PROBLEM

A photoresist film has been exposed, and its photoacid is extracted into acetonitrile that contains tetrabromophenol blue as the dianion, written In²⁻. The dianion takes up a proton, In²⁻ + H⁺ ⇌ HIn⁻, and the change in absorbance shows how much dye has been protonated. Binding is finite, so some acid remains free and escapes the count. Find:

(a) the concentration of protonated dye;
(b) the total acid concentration in the solution;
(c) the error made if every proton is taken to sit on a dye, and the error of the low-acid correction;
(d) the acid concentration in the exposed film and the number of acid molecules per absorbed photon.

Given:
Absorbance of the acid-free dye solution: A₀ = 0.80
Absorbance with the extracted acid: A = 0.62
Uncertainty of the reading A: δA = 0.002
Optical path: ℓ = 1 mm
Volume of the solution: V = 1 cm³
Exposed film area: a = 100 cm²
Film thickness: t = 100 nm
Exposure dose at the film: E = 200 J/m²
Exposure wavelength: λ = 193 nm

Assumed parameters of the model solution and film:
Molar absorption coefficient of In²⁻: ε_D = 8000 m²/mol
Molar absorption coefficient of HIn⁻: ε_X = 500 m²/mol
Binding constant: K = 20 m³/mol
Fraction of the incident photons absorbed in the film: f = 0.1

Premises. All the photoacid reaches the solution, whose volume stays at V. The acid is fully dissociated, so a proton is either solvated by acetonitrile, here called free, or bound to a dye. Each dianion binds at most one proton. The solution is at equilibrium, and activity coefficients are constant, so that K can be written with concentrations. At the reading wavelength In²⁻ and HIn⁻ are the absorbing species, and both obey the Beer–Lambert law with decadic absorbance.

Notation. H is the total acid concentration in the solution, D the total dye concentration and X the concentration of HIn⁻. The free concentrations are p = H − X for the proton and d = D − X for the dianion.

SOLUTION, WITH A COMMENT AT EACH LINE

[1] D = A₀/(ε_D ℓ)

Without acid all the dye is dianion, so the first reading gives the total dye:

D = 0.80/(8000 m²/mol × 1 mm) = 0.100 mol/m³.

The product of m²/mol and a length is m³/mol, and its inverse is a concentration. One mol/m³ equals one mmol/L. This D stays the total dye after acid is added, because protonation converts dye and removes none.

[2] X = (A₀ − A)/[(ε_D − ε_X)ℓ]

With acid present, both forms absorb:

A = ε_D ℓ (D − X) + ε_X ℓ X = A₀ − (ε_D − ε_X)ℓX.

Solving for X gives the line above. The difference of the coefficients appears because each protonation removes one dianion and adds one HIn⁻. Here

X = (0.80 − 0.62)/[(8000 − 500) m²/mol × 1 mm] = 0.0240 mol/m³.

Division by ε_D ℓ alone would treat HIn⁻ as colourless and give 0.0225 mol/m³. That is an optical error, separate from the binding error treated below. This answers (a).

[3] K = X/[(H − X)(D − X)]

The law of mass action contains the free concentrations p and d. Each bound proton uses up one acid and one dye, so the same X is subtracted from both totals. Since K has the unit m³/mol, 1/K is a concentration:

1/K = 0.0500 mol/m³.

Its meaning follows from X = Kdp = Kd(H − X), which rearranges to

X/H = Kd/(1 + Kd).

At d = 1/K half of the acid is bound. This fraction holds at any acid level within the premises, provided that d is the free dianion. The total D may replace d when protonation has used up little of the dye, and comment [8] gives the price of that replacement.

[4] X² − (H + D + 1/K)X + HD = 0

Multiply out K(H − X)(D − X) = X:

K[HD − (H + D)X + X²] = X.

Divide by K and move X/K to the left. The term 1/K then joins H + D in the coefficient of X. With the abbreviation S = H + D + 1/K the roots are

X = [S ± √(S² − 4HD)]/2.

The radicand is positive for all positive concentrations, because

S² − 4HD = (H − D)² + 2(H + D)/K + 1/K².

[5] X = {H + D + 1/K − √[(H + D + 1/K)² − 4HD]}/2

Why the minus sign? Call the quadratic q(X) = X² − SX + HD. Then

q(0) = HD > 0,
q(H) = −H/K < 0,
q(D) = −D/K < 0.

The sign change places one root between zero and the smaller of H and D. Since q is still negative at the larger of the two and rises without bound beyond it, the other root lies above both totals. That root would mean more protonated dye than there is acid or dye. The smaller root, with the minus sign, is the physical one.

[6] H = X + X/[K(D − X)]

The formula in [5] predicts X from H, while the experiment supplies X and asks for H. No quadratic has to be solved for this direction. The law of mass action gives the free acid at once, p = X/(Kd), and the total is H = X + p.

Free dianion: d = D − X = 0.0760 mol/m³.

Free acid: p = 0.0240 mol/m³/(20 m³/mol × 0.0760 mol/m³) = 0.0158 mol/m³.

Total acid: H = 0.0240 mol/m³ + 0.0158 mol/m³ = 0.0398 mol/m³.

This answers (b). As a check, put H back into [5]. The sum is S = 0.190 mol/m³, the square root is 0.142 mol/m³, and half their difference is 0.0240 mol/m³, which is the X of comment [2].

[7] X/H → KD/(1 + KD) at low acid

If H is set to zero in [5], both X and H vanish, and the ratio is undefined. Multiply numerator and denominator by S + √(S² − 4HD) first. The numerator becomes S² − (S² − 4HD) = 4HD, and therefore

X = 2HD/[S + √(S² − 4HD)].

Now divide by H and let H go to zero with D and K fixed. Both S and the square root tend to D + 1/K, so

X/H → D/(D + 1/K) = KD/(1 + KD).

The limit is below one for every finite KD. Diluting the acid therefore does not cure the undercount: what brings the fraction to one is a large KD. In this problem KD = 2, and the low-acid fraction is 0.667. The actual fraction is X/H = 0.603.

[8] How low is low acid?

Write H₀ for the acid that the low-acid fraction would report:

H₀ = X(1 + KD)/(KD) = X + X/(KD).

Compare this with H = X + X/(Kd). The difference is

H − H₀ = (X/K)(1/d − 1/D) = X²/(KdD).

Division by H = X(1 + Kd)/(Kd) gives the relative shortfall:

(H − H₀)/H = X/[D(1 + Kd)].

The shortfall is positive, so H₀ lies below H. It is also smaller than X/D, the protonated share of the dye. The condition for low acid is thus a small X/D, and H ≪ D ensures it because X < H.

The numbers for (c) are:

Every proton counted as bound: acid reported 0.0240 mol/m³, shortfall 39.7 %.
Low-acid correction: acid reported 0.0360 mol/m³, shortfall 9.52 %.
Full formula of [6]: acid reported 0.0398 mol/m³.

The full formula, the low-acid correction and the count of bound protons alone are compared in the figure for different readings A, with D = 0.100 mol/m³, K = 20 m³/mol, and the path and absorption coefficients held at their values above. Near A₀ = 0.80 the low-acid correction merges with the full formula, while the count of bound protons keeps a different slope. As A falls, the full curve bends upward and leaves both straight lines below it; the vertical line marks the reading A = 0.62.

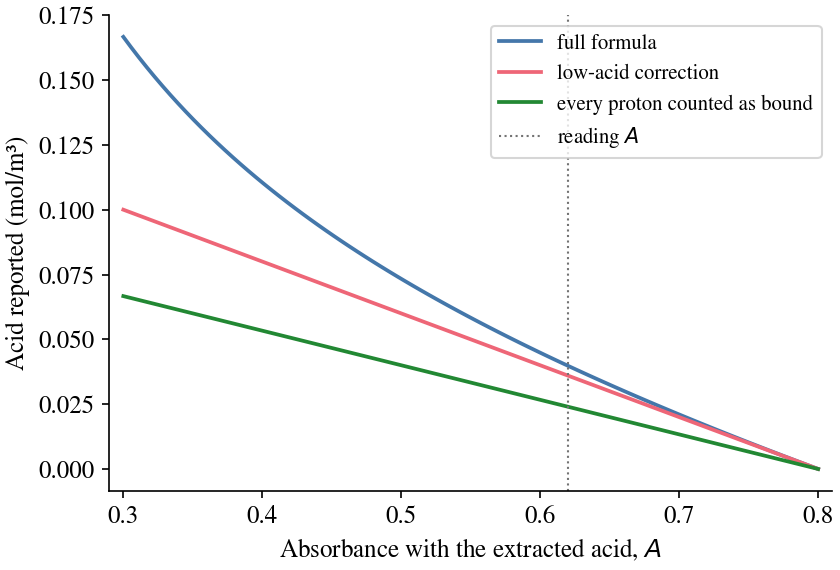

[9] Why not simply add more dye?

More dye binds more of the acid. If D rises at fixed H, X must rise too: with X unchanged or smaller, K(H − X)(D − X) would exceed X. But the absorbance of the acid-free solution also grows with D. Suppose the path is shortened to hold that absorbance at A₀, so ℓ = A₀/(ε_D D). The signal is then

A₀ − A = A₀(1 − ε_X/ε_D)(X/D).

From X = Kpd follows X/D = Kp/(1 + Kp). As D rises, X rises, p = H − X falls, and X/D falls with it. A more complete count is paid for with a smaller signal.

Take a low-acid fraction of 0.95 as the target. Solving KD/(1 + KD) = 0.95 for D gives D = 0.950 mol/m³, and the path becomes 0.105 mm. For the same H, formula [5] gives X = 0.0377 mol/m³. The signal is 0.0298, compared with 0.180 in the original cell.

[10] δH = [1 + D/(Kd²)] δX

A reading error is magnified when X is converted to H. Differentiate [6] at fixed D and K:

dH/dX = 1 + [(D − X) + X]/[K(D − X)²] = 1 + D/(Kd²).

The factor here is 1.87. With δX = δA/[(ε_D − ε_X)ℓ] = 2.67 × 10⁻⁴ mol/m³, the uncertainty of the total acid is

δH = 4.98 × 10⁻⁴ mol/m³.

An error in K acts through the free part alone. Since K ∂H/∂K = −X/(Kd) = −(H − X), to first order

δH/H = −[(H − X)/H] δK/K.

In this first-order estimate, a K that is 10 % too high lowers H by 3.97 %. The free fraction of the acid is the weight with which the uncertainty of K enters.

[11] Subtract acids, not absorbances

Suppose that an unexposed film also released some acid, enough to protonate X_b of the dye. The acid made by light is then H(X) − H(X_b), with both terms from [6]. It is not H(X − X_b), because dH/dX grows with X: the free dianion d in its denominator shrinks. The same step in X stands for more acid when part of the dye is already protonated.

With X_b = X/4, for instance, separate conversion gives 0.0306 mol/m³, while subtraction before conversion gives 0.0290 mol/m³.

[12] K belongs to the solution, not to the dye alone

Let the acetonitrile contain another base B, in such excess that its free concentration b is constant. With a binding constant K_B it holds K_B b p of the protons, and the acid balance becomes

H = X + p(1 + K_B b).

Insert p = (H − X)/(1 + K_B b) into X = Kpd:

X = K′(H − X)(D − X), with K′ = K/(1 + K_B b).

This is the relation [3] with K′ in place of K, so the total acid follows as in [6]: H = X + X/(K′d). For K_B b = 1 the constant is halved, and the same reading X would mean H = 0.0556 mol/m³. A constant K′ found at one concentration of B can therefore not be carried over to another.

[13] Full dissociation is a premise with consequences

Consider instead an acid HA that stays undissociated in acetonitrile until the dye takes its proton:

HA + In²⁻ ⇌ HIn⁻ + A⁻.

If free protons are left out of the balance and no other source of A⁻ exists, each protonation releases one A⁻, and with the exchange constant Q

X² = Q(H − X)(D − X).

The left side now carries X squared. For H < D this gives

1 − X/H = X²/[QH(D − X)] < H/[Q(D − H)],

which goes to zero with H. The low-acid fraction is then one, whatever the value of Q. The form KD/(1 + KD) returns if a salt holds A⁻ at a constant concentration y. The balance then reads yX = Q(H − X)(D − X), and Q/y plays the part of K. The form of the correction thus depends on what becomes of the anion.

[14] From the solution back to the film

The amount of acid is

n = HV = 0.0398 mol/m³ × 1 cm³ = 3.98 × 10⁻⁸ mol.

It came from the film volume at = 100 cm² × 100 nm = 1.00 × 10⁻⁹ m³. The acid concentration in the film, averaged over its thickness, was

n/(at) = 39.8 mol/m³.

One photon carries the energy hc/λ, where h is the Planck constant and c the speed of light. With the Avogadro constant N_A, the amount of absorbed photons is

n_abs = fEaλ/(N_A hc) = 3.23 × 10⁻⁷ mol.

The acid yield per absorbed photon is n/n_abs = 0.123. This answers (d). Since n is proportional to H, a shortfall in H passes undiminished into the yield: with X used in place of H, the yield would read 0.0744.

RESULTS FOR THE MODEL SYSTEM

(a) X = 0.0240 mol/m³.
(b) H = 0.0398 mol/m³, with an uncertainty of 4.98 × 10⁻⁴ mol/m³ from the reading A.
(c) Counting bound protons alone misses 39.7 % of the acid; the low-acid correction still misses 9.52 %.
(d) The film held 39.8 mol/m³ of acid, and 0.123 acid molecules formed per absorbed photon.